**Student:** I have placement errors along a 26 mm scanner slit, and I want the lens magnification. A straight line through the readings gives a slope, so the slope is the magnification.

**Lecturer:** Let's first fix what was measured. The coordinate $x$ runs along the slit from its centre, so $-a\le x\le a$ with $a=$ 13 mm. The displacement $d$ is the measured position minus the intended one, and a positive slope means expansion. The slit is divided into $N=$ 13 equal cells with one mark at the centre of each. The marks sit at $x_n=nh$ with $h=2a/N=$ 2 mm and $n=-6,\dots,6$.

These readings are made for the exercise and rounded to 0.01 nm. The last column holds the differences $D_n=d_n-d_{-n}$.

| $n$ | $d_{-n}$ (nm) | $d_n$ (nm) | $D_n$ (nm) |
|---:|---:|---:|---:|
| 1 | 0.34 | 0.28 | -0.06 |
| 2 | 0.42 | 0.12 | -0.30 |
| 3 | 0.45 | 0.22 | -0.23 |
| 4 | 0.27 | 0.30 | 0.03 |
| 5 | -0.17 | 0.76 | 0.93 |
| 6 | -0.64 | 1.25 | 1.89 |

The central reading is $d_0=$ 0.31 nm. Each reading carries an independent Gaussian error of zero mean and standard deviation $\sigma=$ 0.05 nm, rounding included. The mark positions are taken as free of error. The model is

$$d(x)=T+Mx+kx^3 ,$$

and the task is to infer the translation $T$, the magnification $M$ and the cubic coefficient $k$.

**Student:** My line gives a slope of 0.0405 nm/mm, with a standard deviation of 0.0019 nm/mm. One nm/mm is one part per million. That is a clearly positive magnification. A cubic is a different function from a straight line, so why should it disturb the slope?

**Lecturer:** Different functions need not be orthogonal. Take a pure distortion $kx^3$, sampled uniformly over the whole slit, and fit $T'+M'x$ to it. The mean squared misfit is

$$J=\frac{1}{2a}\int_{-a}^{a}(kx^3-T'-M'x)^2\,dx
=T'^2+\frac{a^2}{3}M'^2-\frac{2ka^4}{5}M'+\frac{k^2a^6}{7}.$$

The cross term in $M'$ is the overlap between $x$ and $x^3$. Setting both derivatives to zero gives

$$T'=0,\qquad M'=\frac35\,ka^2 .$$

That slope appears although the distortion contains no magnification term. Putting it back into $J$ leaves

$$J_{\min}=k^2a^6\left(\frac17-\frac{3}{25}\right)=\frac{4k^2a^6}{175},
\qquad \sqrt{J_{\min}}=\frac{2|k|a^3}{5\sqrt7}.$$

**Student:** That is an integral. I have 13 marks, and none of them is at the edge.

**Lecturer:** Then replace the integrals by sums. For marks symmetric about the centre, the slope fitted to $kx^3$ is $Lk$, where

$$L=\frac{\sum x_n^4}{\sum x_n^2}.$$

With $N=2m+1$, the sums over $n$ from $-m$ to $m$ are

$$\sum n^2=\frac{m(m+1)(2m+1)}{3},\qquad
\sum n^4=\frac{m(m+1)(2m+1)(3m^2+3m-1)}{15}.$$

Their ratio is $(3m^2+3m-1)/5$. Multiplying by $h^2=4a^2/N^2$ gives

$$L=\frac{a^2}{5}\left(3-\frac{7}{N^2}\right).$$

This tends to $3a^2/5$ as $N$ grows. Your marks have $L=$ 100 mm², and the continuous slit has 101 mm².

**Student:** So I need $k$ before I can correct the slope. But the slope and the cubic are entangled, and you have just shown it.

**Lecturer:** Untangle them by subtracting from $x^3$ the part that looks like a line. Define

$$p_n=x_n^3-Lx_n,\qquad S=\sum x_n^2,\qquad Q=\sum p_n^2 .$$

Then $\sum x_np_n=\sum x_n^4-L\sum x_n^2=0$. Also $\sum x_n=\sum p_n=0$, because the marks are symmetric and both functions are odd. The model now reads

$$d(x_n)=T+(M+Lk)\,x_n+k\,p_n .$$

Its three terms are mutually orthogonal on the marks, so least squares finds each coefficient separately:

$$\hat T=\frac1N\sum d_n,\qquad
M_{\rm lin}=\frac{\sum x_nd_n}{S},\qquad
\hat k=\frac{\sum p_nd_n}{Q}.$$

The middle one is your slope. Its expected value is $M+Lk$, not $M$. The magnification follows as

$$\hat M=M_{\rm lin}-L\hat k .$$

**Student:** Let me do the sums. Since $x_n$ and $p_n$ are odd, I can use the differences: $\sum p_nd_n=\sum_{n=1}^{6}p_nD_n$, and likewise for $x_n$. I also have $p_n=h^3(n^3-rn)$, with $r=L/h^2=$ 25.

**Lecturer:** And what comes out?

**Student:** The cubic coefficient is $\hat k=$ 9.03 × 10⁻⁴ nm/mm³. At the edge of the slit that makes $\hat ka^3=$ 1.98 nm. The leakage into my slope is $L\hat k=$ 0.0903 nm/mm, which is larger than the slope itself. So $\hat M=$ -0.0497 nm/mm. The sign has flipped!

**Lecturer:** The inferred magnification is a contraction, and the cubic term disguised it as an expansion. The translation is $\hat T=$ 0.30 nm. The cubic leaves it alone, because $\sum x_n^3=0$.

Position $x$ along the slit is the horizontal axis of the plot, which shows your readings, your line, the full model and the model's linear part $\hat T+\hat Mx$. The coefficients are fixed at $\hat T=$ 0.30 nm, $M_{\rm lin}=$ 0.0405 nm/mm, $\hat M=$ -0.0497 nm/mm and $\hat k=$ 9.03 × 10⁻⁴ nm/mm³. Your line rises while the linear part falls, and only the full model follows the bend in the readings.

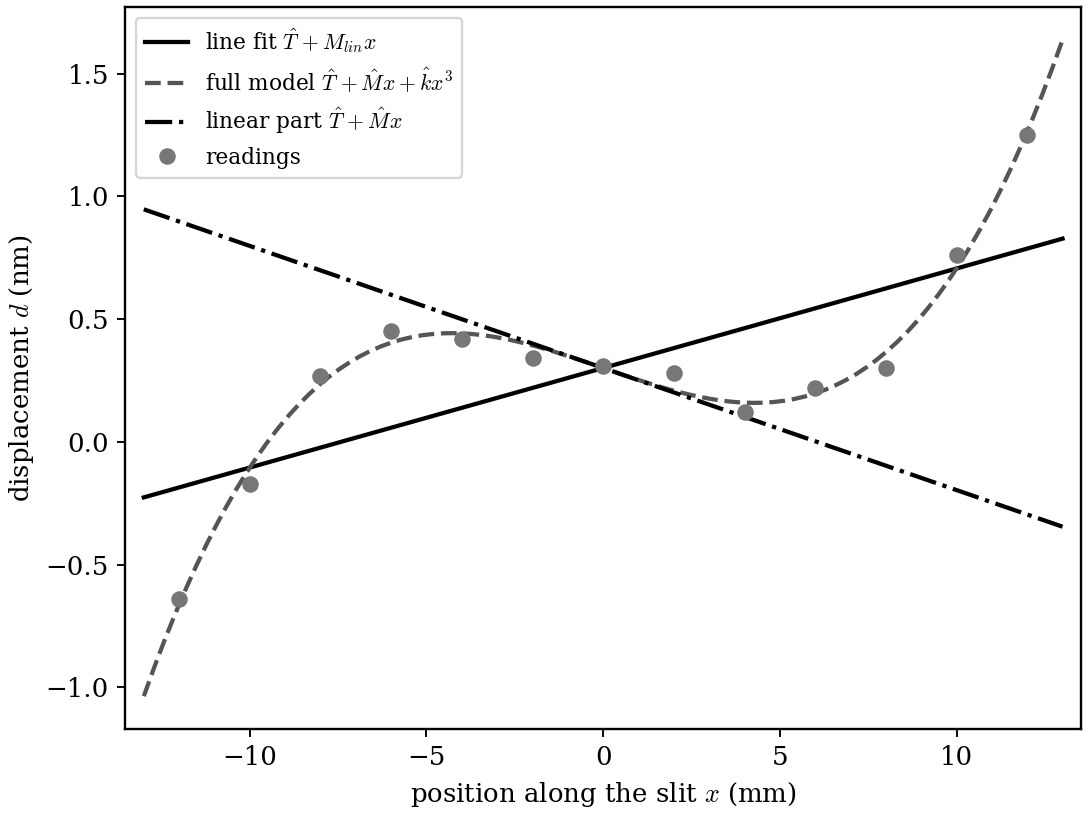

**Student:** I object to the extra parameter. Any additional term lowers the residuals, so a better fit proves nothing.

**Lecturer:** It proves something if the drop is too large for noise. Let $R_1$ be the residual sum of squares of the line, and $R_3$ that of the full model. By orthogonality,

$$R_1-R_3=\hat k^2Q .$$

If $k$ were zero, this difference divided by $\sigma^2$ would have expected value 1. Here it is 430. The full model leaves $R_3/\sigma^2=$ 10.4. For the stated Gaussian errors, its expected value is $N-3=$ 10 and its standard deviation is $\sqrt{2(N-3)}=$ 4.47. The residuals therefore agree with the stated noise within one standard deviation. The line leaves $R_1/\sigma^2=$ 440, against an expected $N-2=$ 11 if the line were the whole truth.

**Student:** Then I could skip $p_n$. The residual of my line already tells me how large $k$ is.

**Lecturer:** It tells you the magnitude. The line leaves $kp_n$ plus noise with $N-2$ degrees of freedom, so the expected value of $R_1$ is $k^2Q+(N-2)\sigma^2$. Solving for the magnitude with your $R_1$ gives $|k|a^3=$ 1.98 nm. The sign is lost in the square. You would be left with two candidates for the magnification, -0.050 and 0.131 nm/mm. The projection on $p_n$ selects the first, because $\hat k$ is positive.

**Student:** Fine. But how sure are we? Errors in the readings enter both $M_{\rm lin}$ and $\hat k$, and then you subtract.

**Lecturer:** Follow one reading. If $d_n$ changes by $\delta_n$, the estimates change by

$$\delta M_{\rm lin}=\frac{x_n}{S}\delta_n,\qquad
\delta\hat k=\frac{p_n}{Q}\delta_n,\qquad
\delta\hat M=\left(\frac{x_n}{S}-\frac{Lp_n}{Q}\right)\delta_n .$$

For independent errors, square the coefficients, add them over the marks and multiply by $\sigma^2$:

$$\sigma_{\rm lin}^2=\frac{\sigma^2}{S},\qquad
\sigma_k^2=\frac{\sigma^2}{Q},\qquad
\sigma_M^2=\sigma^2\left(\frac1S+\frac{L^2}{Q}\right).$$

The cross term vanishes because $\sum x_np_n=0$. For the translation, $\sigma_T=\sigma/\sqrt N$. The results, each with one standard deviation, are:

| Quantity | Value | Standard deviation |
|---|---:|---:|
| $T$ (nm) | 0.301 | 0.014 |
| $M$ (nm/mm) | -0.0497 | 0.0047 |
| $ka^3$ (nm) | 1.98 | 0.10 |

**Student:** So your magnification is less certain than mine! Its standard deviation is 2.55 times as large.

**Lecturer:** That is the price of separating two overlapping shapes. For many marks, $S\to Na^2/3$ and $Q\to 4Na^6/175$, so

$$\frac{\sigma_M}{\sigma_{\rm lin}}\to
\sqrt{1+\frac{9}{25}\cdot\frac13\cdot\frac{175}{4}}=\frac52 .$$

More marks reduce both standard deviations, but their ratio stays near this limit. Your smaller number describes the scatter of the slope about $M+Lk$. To judge it as an estimate of $M$, add the squared bias:

$$E\big[(M_{\rm lin}-M)^2\big]=\frac{\sigma^2}{S}+L^2k^2,\qquad
E\big[(\hat M-M)^2\big]=\frac{\sigma^2}{S}+L^2\sigma_k^2 .$$

The cubic fit has the smaller mean squared error when $|k|>\sigma_k$. The inferred $\hat k$ is 20.7 standard deviations from zero.

**Student:** What if a single mark is bad? Suppose the reading at $n=6$ is too high by 0.1 nm.

**Lecturer:** Put it into the weights. Your slope rises by 0.0016 nm/mm. The inferred magnification changes by -0.0024 nm/mm, in the opposite direction. A high reading at the right end raises $\hat k$, and the subtraction of $L\hat k$ then outweighs the rise of the slope.

**Student:** One last protest. Suppose the scanner lets me adjust translation and magnification, but not the cubic term. Should I really dial in your contraction and ignore my slope?

**Lecturer:** No. That is a different question. You now want the line that removes most of the error, so the leakage belongs in the correction. For uniform weight over the whole slit, the line to subtract has slope

$$M_{\rm best}=M+\frac35ka^2 .$$

With the inferred parameters, this is 0.0418 nm/mm. Writing it as $M_{\rm lin}+(3a^2/5-L)\hat k$ separates the errors again, and its standard deviation is 0.0019 nm/mm.

**Student:** So my slope was nearly the right setting, for the wrong reason. And what stays on the wafer?

**Lecturer:** If you subtract $T+Mx$, the whole cubic remains, with rms value $|k|a^3/\sqrt7$, here 0.75 nm. If you subtract $T+M_{\rm best}x$, the rms value is

$$\frac{2|k|a^3}{5\sqrt7},$$

here 0.30 nm, with a standard deviation of 0.014 nm carried over from $\hat k$. The leaked slope reduces the cubic's rms error to two fifths. So report $\hat M$ as the magnification in this model, and use $M_{\rm best}$ as the setting when the cubic can't be adjusted.